# Spin–orbit-induced b–X magnetic-dipole emission: limits and scaling

## 1. Model and conventions

- The molecule is a homonuclear diatomic of point group $D_{\infty h}$. Its axis $z$ is fixed in space. The bond length is fixed until Section 7.
- Two electrons outside closed shells occupy a $\pi_g$ pair $\pi_\pm\propto e^{\pm i\varphi}$. All operators are projected on the six states of this configuration.
- The terms are $X\,{}^3\Sigma_g^-$, $a\,{}^1\Delta_g$ and $b\,{}^1\Sigma_g^+$. Angular momenta are in units of $\hbar$, and $\Omega$ is the projection of $\mathbf L+\mathbf S$ on $z$. The triplet components are $X_0$ and $X_{\pm1}$.
- Without spin–orbit coupling, $X_0$ is the zero of energy and $b$ lies at $\Delta>0$.
- The spin–orbit operator is $H_{so}=\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ with $\zeta>0$. Since $l_x$ and $l_y$ change the orbital projection by one, they have no elements within the pair. This leaves $H_{so}=\zeta\sum_i l_{zi}s_{zi}$.
- The spin–spin interaction is a term $d\,S_z^2$ within the triplet. We set $d=0$ except in Section 6.
- The magnetic moment is $\boldsymbol\mu=-\mu_B(\mathbf L+g_e\mathbf S)$ with $g_e>0$. Rates refer to spontaneous magnetic-dipole emission in vacuum, at wavelengths long compared with the molecule.

## 2. Selection rules and the borrowed moment

With two electrons a rotation by $2\pi$ is the identity, so the single-valued representations of the double group suffice.

Reflection in the $xz$ plane exchanges $\pi_+$ and $\pi_-$. It acts on the spins as a half turn about $y$. Both the orbital and the spin factor of $X_0$ change sign, while neither factor of $b$ does. Hence $X_0$ and $b$ both belong to $0_g^+$ and can mix. The pairs $X_{\pm1}$ ($1_g$) and $a$ ($2_g$) have no partners of their own symmetry and stay unmixed.

The electric dipole is odd under inversion and connects none of these states. The component $\mu_z$ transforms as $0_g^-$, and $(\mu_x,\mu_y)$ as $1_g$. The configuration contains no $0_g^-$ state. The magnetic-dipole decay of $b$ therefore ends in $X_{\pm1}$, and the decays to $X_0$ and $a$ are forbidden.

Take the normalised determinants $u=|\pi_+{\uparrow}\;\pi_-{\downarrow}|$ and $w=|\pi_+{\downarrow}\;\pi_-{\uparrow}|$. They are eigenstates of $H_{so}$ with eigenvalues $+\zeta$ and $-\zeta$. Fix the phases by

$$X_0=\frac{u+w}{\sqrt2},\qquad b=\frac{u-w}{\sqrt2}.$$

Then $\langle b|H_{so}|X_0\rangle=\zeta$, and the diagonal elements of $H_{so}$ vanish in all three terms. Write the upper mixed state as

$$\tilde b=\cos\theta\;b+\sin\theta\;X_0 .$$

First-order perturbation theory gives $\sin\theta\simeq C$, where

$$C=\frac{\langle b|H_{so}|X_0\rangle}{E_b-E_X}=\frac{\zeta}{\Delta}$$

contains the unperturbed gap.

The perpendicular moment is pure spin, because $L_x$ and $L_y$ vanish in the configuration. The operator $\mathbf S$ annihilates the singlet. Within the triplet, $\langle X_{\pm1}|S_x|X_0\rangle=1/\sqrt2$ and $\langle X_{\pm1}|S_y|X_0\rangle=\mp i/\sqrt2$. Each final state thus receives a moment of magnitude $g_e\mu_B\sin\theta$, and the summed strength is

$$M^2=\sum_{\Omega=\pm1}\left|\langle X_\Omega|\boldsymbol\mu|\tilde b\rangle\right|^2=2g_e^2\mu_B^2\sin^2\theta .$$

## 3. Dimensional analysis

A one-photon rate is proportional to $\mu_0M^2$, which is an energy times a volume. The product of powers of $\hbar$, $c$ and the photon frequency $\omega$ that turns this into a rate is $\omega^3/\hbar c^3$. The golden rule supplies the coefficient:

$$A=\frac{\mu_0\omega^3M^2}{3\pi\hbar c^3}.$$

Insert $M^2$, the photon energy $E=\hbar\omega$ and $\mu_0\mu_B^2=\pi\alpha\hbar^3/m_e^2c$, where $\alpha$ is the fine-structure constant:

$$A=KE^3\sin^2\theta,\qquad K=\frac{2g_e^2\,\alpha}{3\hbar\,(m_ec^2)^2}.\tag{1}$$

For energies given as wavenumbers the constant is $K(hc)^3$ = 2.16 × 10⁻¹⁰ cm³ s⁻¹.

Taking $\Delta$ as the energy scale, the rate is $K\Delta^3$ times a function of four pure numbers:

| Parameter | Meaning |
|---|---|
| $x=\zeta/\Delta$ | spin–orbit strength, equal to $C$ |
| $\delta=d/\Delta$ | spin–spin strength |
| $\eta=\varepsilon/\Delta$ | vibrational quantum $\varepsilon$ relative to the gap |
| $\sigma$ | Huang–Rhys factor: relaxation energy divided by $\varepsilon$ |

Multiplying every molecular energy by $k$ leaves the mixing unchanged and multiplies $A$ by $k^3$.

## 4. Closed form for any spin–orbit strength

In the basis $(X_0,b)$,

$$H=\begin{pmatrix}0&\zeta\\ \zeta&\Delta\end{pmatrix},\qquad r\equiv\sqrt{1+4x^2}.$$

The eigenvalues are $\Delta(1\pm r)/2$, and $X_{\pm1}$ stays at zero. The lower $0_g^+$ level lies below $X_{\pm1}$ by the spin splitting $D_{so}$. The upper one emits at the photon energy $E_0$:

$$D_{so}=\frac{\Delta}{2}(r-1),\qquad E_0=\frac{\Delta}{2}(r+1),\qquad D_{so}E_0=\zeta^2.\tag{2}$$

The mixing angle obeys $\tan2\theta=2x$, so

$$\sin^2\theta=\frac{r-1}{2r}=\frac{D_{so}}{\Delta+2D_{so}}.\tag{3}$$

The first row of the eigenvalue equation reads $E_0\sin\theta=\zeta\cos\theta$. Equation (1) becomes

$$A=K\zeta^2E_0\cos^2\theta=A_0F,\tag{4}$$

$$A_0=K\Delta^3C^2=K\Delta\zeta^2,\qquad F=\frac{(r+1)^2}{4r}=1+\frac{(r-1)^2}{4r}.$$

Since $F\ge1$, the perturbative rate $A_0$ is a lower bound on (4).

## 5. Limits of the spin–orbit strength

### Weak coupling, $x\ll1$

Insert $r=1+2x^2-2x^4+4x^6-\dots$ in (2)–(4):

$$D_{so}=\frac{\zeta^2}{\Delta}\left(1-x^2+\dots\right),\qquad \sin^2\theta=C^2\left(1-3x^2+\dots\right),$$

$$E_0=\Delta\left(1+x^2+\dots\right),\qquad A=A_0\left(1+x^4-4x^6+\dots\right).$$

The rate has no relative correction of order $x^2$. The gain $3x^2$ in $E_0^3$ cancels the loss $3x^2$ in the triplet weight.

A hybrid formula $KE_0^3C^2$, with the shifted photon energy and the first-order coefficient, loses this cancellation. It exceeds $A$ by the factor $r(r+1)/2=1+3x^2+\dots$

The element $\zeta$ also fixes the second-order splitting $D^{(2)}=\zeta^2/\Delta=C^2\Delta$. Therefore

$$A_0=K\Delta^2D^{(2)}.$$

At fixed gap, the leading rate is proportional to the leading spin–orbit splitting.

To count powers of $\alpha$, write $\Delta=k_1E_h$ and $\zeta=k_2\alpha^2E_h$, with the hartree $E_h=\alpha^2m_ec^2$ and fixed pure numbers $k_1$, $k_2$. Then

$$A_0=\tfrac23\,g_e^2\,k_1k_2^2\;\alpha^9\,\frac{E_h}{\hbar}.$$

Five powers come from magnetic-dipole radiation and four from $C^2$.

### Strong coupling, $x\gg1$

Now $r=2x+1/(4x)+\dots$, which gives

$$D_{so}=\zeta\left(1-\frac1{2x}+\dots\right),\qquad \sin^2\theta=\frac12-\frac1{4x}+\dots,$$

$$E_0=\zeta\left(1+\frac1{2x}+\dots\right),\qquad A=\frac{K\zeta^3}{2}\left(1+\frac1x+\frac{3}{8x^2}+\dots\right).$$

The upper state tends to the single determinant $u$, in which both electrons have $|l_z+s_z|=3/2$. The strength $M^2$ saturates at $g_e^2\mu_B^2$. Further growth of $A$ comes from the photon energy.

### Crossovers

Two markers are used. The first is the $x$ at which the leading weak and strong forms are equal. The second is the $x$ at which the weak form and the closed form differ by the factor 1.1.

| Quantity | Weak | Strong | Equal at | Larger over smaller of weak and closed form | Factor 1.1 at |
|---|---|---|---|---|---|
| $\sin^2\theta$ | $x^2$ | $1/2$ | $1/\sqrt2$ | $r(r+1)/2$ | 0.184 |
| $D_{so}/\Delta$ | $x^2$ | $x$ | $1$ | $(r+1)/2$ | 0.332 |
| $A/K\Delta^3$ | $x^2$ | $x^3/2$ | $2$ | $(r+1)^2/4r$ | 0.786 |

By both markers the triplet weight leaves the weak regime first, the splitting next and the rate last.

The plot below shows the closed forms of $A/K\Delta^3$, $D_{so}/\Delta$ and $\sin^2\theta$ against $x$, at fixed bond length and $d=0$, together with their common weak form $x^2$. The weight and the splitting fall below $x^2$ and approach their strong forms $1/2$ and $x$. The rate stays within the factor 1.1 of $x^2$ up to $x$ = 0.786 and then rises more steeply, towards $x^3/2$.

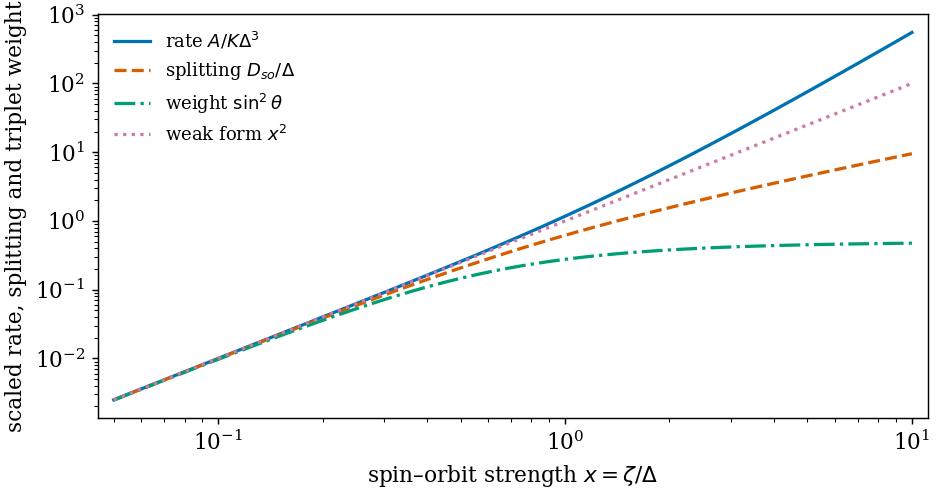

The local exponent of the rate follows from $dr/d\ln x=(r^2-1)/r$:

$$n=\left(\frac{\partial\ln A}{\partial\ln\zeta}\right)_\Delta=2+\left(1-\frac1r\right)^2 .$$

It rises monotonically from 2 to 3 and passes $5/2$ at $r=2+\sqrt2$, that is, at $x$ = 1.63.

Because $A$ is homogeneous of degree 3 in $\zeta$ and $\Delta$, its exponent in $\Delta$ is $3-n>0$. At fixed $\zeta$, a wider gap gives faster emission although it gives weaker mixing.

## 6. The spin–spin term

Take $0\le d<E_0$. The term $dS_z^2$ raises $X_{\pm1}$ by $d$ and leaves the $0_g^+$ block unchanged. The total splitting, the photon energy and the rate are

$$D=d+D_{so},\qquad E=E_0-d,\qquad A=A_0F\left(1-\frac{d}{E_0}\right)^3 .$$

**Rate.** For $d\ll E_0$ the leading relative correction is $-3d/E_0$. At the other end of the range the rate vanishes as $(E_0-d)^3$.

**Splitting.** By (2), $D_{so}(\Delta+D_{so})=\zeta^2$. The two parts of $D$ are therefore equal at

$$x_d=\sqrt{\delta(1+\delta)}=\sqrt\delta\,\left(1+\frac\delta2+\dots\right).$$

For $\delta\ll1$ this gives three regimes:

| Range | Splitting $D$ |
|---|---|
| $x\ll\sqrt\delta$ | $d\,(1+x^2/\delta+\dots)$ |
| $\sqrt\delta\ll x\ll1$ | $(\zeta^2/\Delta)(1+\delta/x^2-x^2+\dots)$ |
| $x\gg1$ | $\zeta\,[1-(1-2\delta)/2x+\dots]$ |

**Rate from intervals.** Since $E+D=\Delta+2D_{so}$, equations (1) and (3) combine to

$$A=KE^3\,\frac{D-d}{E+D}.\tag{5}$$

This holds for every $x$. Attributing the whole splitting to spin–orbit coupling overestimates the rate by the factor $1+d/D_{so}$, which equals 2 at $x_d$.

## 7. Vibration

The premises of this section are:

- The $X$ and $b$ curves are harmonic with the same quantum $\varepsilon$. Their displacement gives the Huang–Rhys factor $\sigma$.
- $\Delta$ is the gap between the lowest vibrational levels, and $1/\eta$ is not an integer.
- $\zeta$ is independent of bond length, and rates are taken to leading order in $\zeta$.
- Emission starts from the lowest level $0_b$ of $b$.

The Franck–Condon factors of displaced oscillators are $q_v=|\langle v|0_b\rangle|^2=e^{-\sigma}\sigma^v/v!$. This Poisson distribution has mean and variance $\sigma$.

Level $v$ of $X_0$ enters the emitting state with the coefficient

$$c_v=\frac{\zeta\,\langle v|0_b\rangle}{\Delta-v\varepsilon}.$$

The spin operator does not act on the nuclear coordinate, so this component radiates to level $v$ of $X_{\pm1}$. The photon energy $\Delta-v\varepsilon$ equals the denominator of $c_v$, and two of its three powers cancel:

$$A_v=K(\Delta-v\varepsilon)^3\,|c_v|^2=A_0\,q_v\,(1-\eta v).\tag{6}$$

The open bands are $v=0,\dots,m$ with $m=\lfloor1/\eta\rfloor$. Summing over all $v$ and removing the closed bands gives

$$\frac{A_{\rm tot}}{A_0}=1-\eta\sigma+T,\qquad T=\sum_{v>m}q_v(\eta v-1).$$

For $\eta\sigma<1$, put $p=1-\eta\sigma$ and $y=\eta v-1$. Then $\max(y,0)\le(y+p)^2/4p$, and $y+p=\eta(v-\sigma)$. Averaging over $q_v$ gives

$$0\le T\le\frac{\eta^2\sigma}{4(1-\eta\sigma)}.\tag{7}$$

The regimes follow from (6) and (7).

- **Small $\eta$ at fixed $\sigma$.** The total rate tends to $A_0$, with relative correction $-\eta\sigma$.
- **$\eta>1$.** The 0–0 band is the single open one, and $A_{\rm tot}=A_0e^{-\sigma}$.
- **Small $\sigma$, with $\eta<1$.** The 0–0 band carries the share $1-\sigma(1-\eta)+\dots$ of the rate. The 0–1 band overtakes it at $\sigma=1/(1-\eta)$.
- **Intermediate $\sigma$, with $1-\eta\sigma\gg\eta\sqrt\sigma$.** The term $T$ is small against $1-\eta\sigma$, so $A_{\rm tot}\simeq K\zeta^2(\Delta-\sigma\varepsilon)$. The vertical gap at the minimum of $b$ replaces $\Delta$. This gap closes at the second crossover, $\sigma=1/\eta$.
- **$\sigma\to\infty$ at fixed $\eta<1$.** The highest open band dominates, and the rate falls as $\sigma^me^{-\sigma}$:

$$A_{\rm tot}=A_0\,q_m(1-\eta m)\left[1+\frac m\sigma\,\frac{1-\eta(m-1)}{1-\eta m}+\dots\right].$$

## 8. Numbers for a model of Se₂

The b–X system of Se₂ is represented by the model above with assumed round parameters. Energies are quoted as wavenumbers. The assumed values are $\Delta$ = 7000 cm⁻¹, $\zeta$ = 2000 cm⁻¹, $d$ = 1 cm⁻¹, $\varepsilon$ = 400 cm⁻¹ and $\sigma$ = 0.2. All results below are the model's.

**Fixed bond length, $d=0$.** Here $x=C$ = 0.286 and $r$ = 1.152.

| Quantity | Leading weak form | Closed form |
|---|---|---|
| Triplet weight | 0.0816 | 0.0659 |
| Moment per final state, in $\mu_B$ | 0.572 | 0.514 |
| Spin splitting (cm⁻¹) | 571 | 531 |
| Photon energy (cm⁻¹) | 7000 | 7531 |
| Rate (s⁻¹) | 6.06 | 6.09 |

The weak forms overestimate the weight by 24 % and the splitting by 7.6 %. The closed-form rate exceeds $A_0$ by 0.50 %, whereas the hybrid formula gives 7.54 s⁻¹. The magnetic-dipole lifetime is $1/A$ = 0.164 s, and the local exponent is $n$ = 2.02.

**Spin–spin term.** The crossover $x_d$ = 0.0120 corresponds to $\zeta$ = 83.7 cm⁻¹. The model has $x_d<x<1$, and spin–orbit coupling supplies 99.8 % of the splitting. Including $d$ lowers the rate by 0.040 %.

**Vibration, to leading order in $\zeta$.** With $\eta$ = 0.0571, the 0–0, 0–1 and 0–2 bands have the rates 4.96, 0.935 and 0.0878 s⁻¹. The total is 5.99 s⁻¹, and (7) bounds $T$ by 1.7 × 10⁻⁴. The assumed $\sigma$ lies below both crossovers, which fall at 1.06 and 17.5.

**Scaling with $\zeta$.** At the same $\Delta$, with fixed bond length and $d=0$:

| $x$ | $D_{so}$ (cm⁻¹) | $\sin^2\theta$ | $A$ (s⁻¹) | $n$ |
|---|---|---|---|---|
| 0.01 | 0.700 | 1.00 × 10⁻⁴ | 0.00742 | 2.00 |
| 0.1 | 69.3 | 0.00971 | 0.742 | 2.00 |
| 1 | 4330 | 0.276 | 86.9 | 2.31 |
| 10 | 6.66 × 10⁴ | 0.475 | 4.09 × 10⁴ | 2.90 |

Over the first decade of $x$ the rate grows by the factor 100, following $\zeta^2$. Over the last it grows by 471, between the $\zeta^2$ and $\zeta^3$ laws.